# The centrifugal barrier: delayed onset and shape-resonance width

**Student:** A photon lifts a d electron into the continuum, and the f channel is said to open late. Just above threshold the electron already has positive energy. What can hold it back?

**Lecturer:** The centrifugal term. I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, and count the photoelectron energy $E$ from the ionisation threshold. The premises are these:

1. One electron moves in a central potential $V(r)$, with $V\to-1/r$ at large $r$ because a singly charged ion stays behind.
2. The initial orbital has angular momentum $\ell_i$ and lies in the inner region. The photoelectron has $\ell=\ell_i+1$.
3. The effective potential has an inner well, then a barrier, then an outer allowed region. At energy $E>0$ the turning points are $r_1<r_2<r_3$.
4. Leading-order WKB holds between turning points, and each turning point is joined by Airy functions for a locally linear potential.
5. The barrier is thick enough that $e^{-2K}\ll1$, with $K$ defined below.

The reduced radial wave $u=rR$, which vanishes at the origin, obeys
$$u''+2\left[E-V-\frac{\ell(\ell+1)}{2r^2}\right]u=0 .$$

## The wave number

**Student:** WKB near $r=0$ looks suspicious. The term $1/r^2$ is singular there.

**Lecturer:** So we first move the origin to minus infinity. Put $r=e^x$ and $u=e^{x/2}\chi$. The equation becomes
$$\frac{d^2\chi}{dx^2}+\left[2(E-V)e^{2x}-L^2\right]\chi=0,\qquad L=\ell+\tfrac12 ,$$
because $\ell(\ell+1)+\tfrac14=L^2$. WKB in $x$ gives the phase $\int k\,dr$ and the amplitude $u\propto k^{-1/2}$, with
$$k^2=2(E-V)-\frac{L^2}{r^2},\qquad \kappa^2=-k^2 .$$
The three quantities we need are
$$\Phi=\int_{r_1}^{r_2}k\,dr,\qquad K=\int_{r_2}^{r_3}\kappa\,dr,\qquad T=2\int_{r_1}^{r_2}\frac{dr}{k}.$$
Since the velocity is $k$, $T$ is the full period of radial motion in the inner well. We write $\omega_0=2\pi/T$. The integrand of $\Phi$ vanishes at the turning points, so their motion contributes nothing to the derivative, and $d\Phi/dE=T/2$.

## Through the barrier

**Student:** How do you join the oscillating and exponential pieces?

**Lecturer:** With $\zeta=\tfrac23x^{3/2}$, the large-$x$ forms of the Airy functions, after removal of the common factor $\pi^{-1/2}x^{-1/4}$, are
$$\mathrm{Ai}(-x)\to\sin(\zeta+\tfrac\pi4),\quad \mathrm{Ai}(x)\to\tfrac12e^{-\zeta},$$
$$\mathrm{Bi}(-x)\to\cos(\zeta+\tfrac\pi4),\quad \mathrm{Bi}(x)\to e^{\zeta}.$$
Let $w$ be the phase integral from a turning point into the allowed region, and $s$ the integral of $\kappa$ from it into the barrier. Then
$$\frac{2\sin(w+\pi/4)}{\sqrt k}\leftrightarrow\frac{e^{-s}}{\sqrt\kappa},\qquad \frac{\cos(w+\pi/4)}{\sqrt k}\leftrightarrow\frac{e^{s}}{\sqrt\kappa}.$$

In the well, the solution that decays towards the origin is
$$u=\frac{A}{\sqrt k}\sin\left(\int_{r_1}^{r}k\,dr'+\frac\pi4\right).$$
Measured back from $r_2$, the integral is $\Phi-w$. A trigonometric identity gives
$$\sin(\Phi-w+\tfrac\pi4)=\cos\Phi\cos(w+\tfrac\pi4)+\sin\Phi\sin(w+\tfrac\pi4).$$
The connection rules at $r_2$ therefore give, inside the barrier,
$$u=\frac{A}{\sqrt\kappa}\left[\cos\Phi\,e^{s}+\tfrac12\sin\Phi\,e^{-s}\right],\qquad s=\int_{r_2}^{r}\kappa\,dr'.$$
Let $t=K-s$ be the distance in exponent from $r_3$. The first term is $e^Ke^{-t}\cos\Phi$ and the second is $\tfrac12e^{-K}e^{t}\sin\Phi$. Applying the same rules at $r_3$ gives the outer wave
$$u=\frac{A}{\sqrt k}\left[2e^{K}\cos\Phi\,\sin\theta+\tfrac12e^{-K}\sin\Phi\,\cos\theta\right],$$
where $\theta=\int_{r_3}^{r}k\,dr'+\pi/4$.

**Student:** I object. You keep an exponentially small term beside an exponentially large one. A small error in the large one could swamp it.

**Lecturer:** Follow such an error. Suppose the rule at $r_3$ were $e^t\leftrightarrow\cos\theta+c\sin\theta$, with a constant $c$. The coefficient of $\sin\theta$ would gain $\tfrac12c\,e^{-K}\sin\Phi$. This moves the energy at which that coefficient vanishes, but leaves its slope in energy unchanged to leading order. An admixture of $e^{-s}$ in the growing solution at $r_2$ is multiplied by $\cos\Phi$, which vanishes at the uncorrected resonance. So these errors can shift the position by an amount of order the width, while the leading width survives. Premise 4 sets $c=0$.

## Normalisation and the resonance

**Student:** What fixes $A$?

**Lecturer:** Energy normalisation, $\int_0^\infty u_Eu_{E'}\,dr=\delta(E-E')$. If the asymptotic amplitude is $B$ and the wave number at infinity is $k_\infty$, the integral of two sines contributes $B^2(\pi/2)\,\delta(k_\infty-k_\infty')$. The logarithmic Coulomb phase grows more slowly than $k_\infty r$ and leaves this coefficient unchanged. Since $E=k_\infty^2/2$, we have $\delta(k_\infty-k_\infty')=k_\infty\,\delta(E-E')$. Hence $B^2=2/(\pi k_\infty)$, and the outer wave gives
$$A^2=\frac{2/\pi}{4e^{2K}\cos^2\Phi+\frac14e^{-2K}\sin^2\Phi}.$$

For general $\Phi$ the first term in the denominator is exponentially large, so the inner amplitude is exponentially small. The exception is near
$$\Phi(E_r)=(n+\tfrac12)\pi,\qquad n=0,1,2,\ldots$$
This is the WKB quantisation condition of the inner well. Near it, $\cos^2\Phi\approx(T/2)^2(E-E_r)^2$ and $\sin^2\Phi\approx1$. We hold $K$ and $T$ at their values at $E_r$ across the narrow line. Then
$$A^2=\frac{2}{\pi T}\,\frac{\Gamma}{(E-E_r)^2+\Gamma^2/4},$$
$$\boxed{\Gamma=\frac{1}{T}e^{-2K}=\frac{\omega_0}{2\pi}\exp\left(-2\int_{r_2}^{r_3}\kappa\,dr\right)}$$
In ordinary units the right side carries a factor $\hbar$. The formula reads as an attempt rate $1/T$ times a transmission $e^{-2K}$.

## How much of the wave is inside?

**Student:** Now you will replace $\sin^2$ by one half and integrate over the well. For $n=0$ there is a single lobe. That average is not justified.

**Lecturer:** Then we avoid it. Differentiate the radial equation with respect to $E$, and write $u_E=\partial u/\partial E$ for the rest of this step. Combining the two equations gives $(u'u_E-uu_E')'=2u^2$. Since $u$ and $u_E$ vanish at the origin,
$$\int_0^{b}u^2\,dr=\tfrac12\left[u'u_E-uu_E'\right]_{r=b}.$$

Choose $b$ deep in the barrier and take $E=E_r$. Write $g=\kappa^{-1/2}e^{s}$ and $d=\kappa^{-1/2}e^{-s}$, so that $g'd-gd'=2$. At resonance $u=\tfrac12A\sin\Phi\,d$. The growing part has zero coefficient, but that coefficient has energy derivative $-A\sin\Phi\,(T/2)$. The product of these two pieces contributes
$$u'u_E-uu_E'=\tfrac12A\sin\Phi\left(-A\sin\Phi\,\frac T2\right)(d'g-dg')=\frac{A^2T}{2}.$$
The derivative of $A$ cancels. The derivative of $d$ gives a term carrying $e^{-2s(b)}$, which we drop because $b$ lies deep in the barrier. The inner weight is therefore $A^2T/4$, without averaging the sine.

We use $W(E)=A^2T/4$ as the measure of inner weight at other energies too. Near the resonance,
$$\boxed{W(E)=\frac{\Gamma/2\pi}{(E-E_r)^2+\Gamma^2/4}}$$

**Student:** Can you check the prefactor without trusting the Lorentzian?

**Lecturer:** Use the full expression for $A^2$ with $K$ and $T$ constant. Since $dE=2\,d\Phi/T$, one complete interval of $\Phi$ gives
$$\int W\,dE=\frac1\pi\int_0^{\pi}\frac{d\Phi}{4e^{2K}\cos^2\Phi+\frac14e^{-2K}\sin^2\Phi}=1 .$$
Each resonance carries the weight of one inner-well state, spread over energy.

## The phase

**Student:** And the famous jump by $\pi$?

**Lecturer:** Write the outer wave as a multiple of $\sin(\theta+\delta)$. Comparing coefficients,
$$\tan\delta=\tfrac14e^{-2K}\tan\Phi\approx\frac{\Gamma/2}{E_r-E}.$$
The last form holds near $E_r$. As $\Phi$ rises from $n\pi$ to $(n+1)\pi$, $\delta$ starts at a multiple of $\pi$, passes through an odd multiple of $\pi/2$ at $E_r$, and ends at the next multiple of $\pi$. The resonant phase has risen by $\pi$. At $E_r-\Gamma/2$ it has completed a quarter of that rise, and at $E_r+\Gamma/2$ three quarters. The background phase in $\theta$ is separate.

## From inner weight to delayed onset

**Student:** An amplitude inside the well is not yet a cross section.

**Lecturer:** In the dipole approximation, the partial cross section is proportional to
$$\omega_{\rm ph}\left|\int_0^\infty u_E(r)\,r\,u_i(r)\,dr\right|^2,$$
where $u_E$ again denotes the continuum wave, $u_i$ the initial orbital, and $\omega_{\rm ph}$ the photon energy. By premise 2, the integral samples the inner region. Write $u_E=\sqrt{W(E)}\,\varphi$ there, and take the shape $\varphi$ as independent of energy over the range considered. The squared integral is then $W(E)$ times a constant.

Away from resonance, where $\cos\Phi$ is not small,
$$W\approx\frac{T}{8\pi}\,\frac{e^{-2K}}{\cos^2\Phi}.$$
The channel with $\ell=\ell_i+1$ is suppressed by the transmission of its barrier. Moreover,
$$\frac{dK}{dE}=-\int_{r_2}^{r_3}\frac{dr}{\kappa}<0,$$
so the barrier becomes more transparent as the energy rises. Let $E_r$ be the lowest resonance, $n=0$, let it lie above threshold, and take $T$ as constant. Between threshold and $E_r$, $\Phi$ then rises towards $\pi/2$, so $\cos^2\Phi$ falls while $e^{-2K}$ grows. Both changes raise $W$, and the strength rises from threshold towards $E_r$. That is the delayed onset.

**Student:** Does the transmission vanish at $E=0$?

**Lecturer:** Not with the Coulomb tail. Suppose $V=-1/r$ from a radius $R_c$ inside the barrier outwards. At $E=0$ the outer turning point is $r_3=L^2/2$, and the substitution $y=\sqrt{L^2-2r}$ gives
$$\int_{R_c}^{L^2/2}\sqrt{\frac{L^2}{r^2}-\frac2r}\,dr=2L\,\mathrm{artanh}\frac{y_c}{L}-2y_c,\qquad y_c=\sqrt{L^2-2R_c}.$$
This is finite. The threshold strength is therefore small but not zero.

## Illustration: a model 4d shell of tin

**Student:** Put numbers in.

**Lecturer:** Take 4d photoionisation of a free tin atom in the vapour of a plasma chamber. The potential is a model, not a measured property of tin:
$$V(r)=\begin{cases}-D+\frac12\Omega^2r^2,&r<R_c\\-1/r,&r\ge R_c.\end{cases}$$
I assume $\Omega$ = 3.8 hartree and $R_c$ = 1.5 bohr, and assume that the 4d orbital lies within $R_c$. Continuity fixes $D=\frac12\Omega^2R_c^2+1/R_c$. For the f channel, $\ell=3$ and $L=7/2$.

With $\varepsilon=E+D$ and $q=r^2$, the period follows from
$$\frac T2=\frac12\int\frac{dq}{\sqrt{2\varepsilon q-\Omega^2q^2-L^2}}=\frac{\pi}{2\Omega},$$
where the limits are the roots of the radicand. The phase vanishes when these roots merge, at $\varepsilon=\Omega L$. Integrating $d\Phi/dE=T/2$ from there gives
$$\Phi=\frac\pi2\left(\frac{\varepsilon}{\Omega}-L\right).$$
The lowest resonance, $n=0$, therefore lies at
$$E_r=\Omega(L+1)-D .$$
The barrier edges at this energy are
$$r_2^2=\frac{\varepsilon+\sqrt{\varepsilon^2-\Omega^2L^2}}{\Omega^2},\qquad r_3=\frac{-1+\sqrt{1+2E_rL^2}}{2E_r}.$$

**Student:** For $n=0$, are $r_1$ and $r_2$ far enough apart for separate Airy joins?

**Lecturer:** Here that separation is an adopted premise, and the width below is the leading WKB width of this model. The integral $K$ is taken in two parts, from $r_2$ to $R_c$ and from $R_c$ to $r_3$:

| Quantity | Model value |
|---|---|
| Resonance energy $E_r$ | 5.12 eV |
| Inner barrier edge $r_2$ | 1.39 bohr |
| Outer barrier edge $r_3$ | 3.64 bohr |
| Barrier exponent $K(E_r)$ | 2.06 |
| Transmission $e^{-2K(E_r)}$ | 0.0163 |
| Width $\Gamma=(\Omega/\pi)e^{-2K(E_r)}$ | 0.536 eV |

**Student:** And at threshold? May I insert $E=0$ in the Lorentzian with this same $\Gamma$?

**Lecturer:** No, because $K$ changes between $E_r$ and threshold. Use the full expression,
$$W(E)=\frac{T/2\pi}{4e^{2K(E)}\cos^2\Phi(E)+\frac14e^{-2K(E)}\sin^2\Phi(E)} .$$
At $E=0$ the exponent is 3.38, and the ratio $W(0)/W(E_r)$ is 1.94 × 10⁻⁴.

How far does the Lorentzian with fixed $\Gamma$ miss the delayed onset? The plot compares it with the full expression for the f channel, both relative to $W(E_r)$, at $\Omega$ = 3.8 hartree and $R_c$ = 1.5 bohr. The two agree close to $E_r$, but towards threshold the full curve falls further, and at $E=0$ the Lorentzian is too large by a factor of 14.

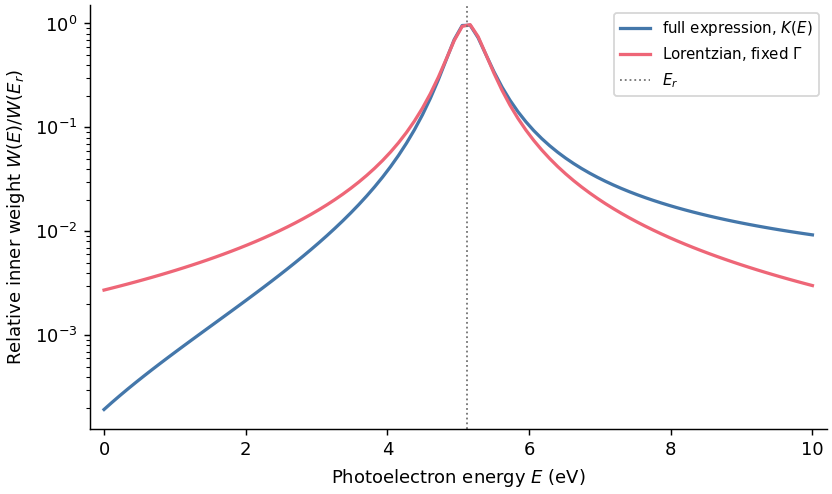

**Student:** Would the p channel be blocked in the same potential?

**Lecturer:** For $\ell=1$, $L^2/2$ is smaller than the chosen $R_c$ in bohr. The effective potential $(L^2/2-r)/r^2$ is then negative everywhere beyond $R_c$. Inside $R_c$ the effective potential is convex, so between its zero-energy inner turning point and its negative value at $R_c$ it cannot rise above zero. The p wave meets no second forbidden region at $E\ge0$. In this model the f channel is held back at threshold, and its inner weight at 5.12 eV exceeds its threshold value by a factor of 5160.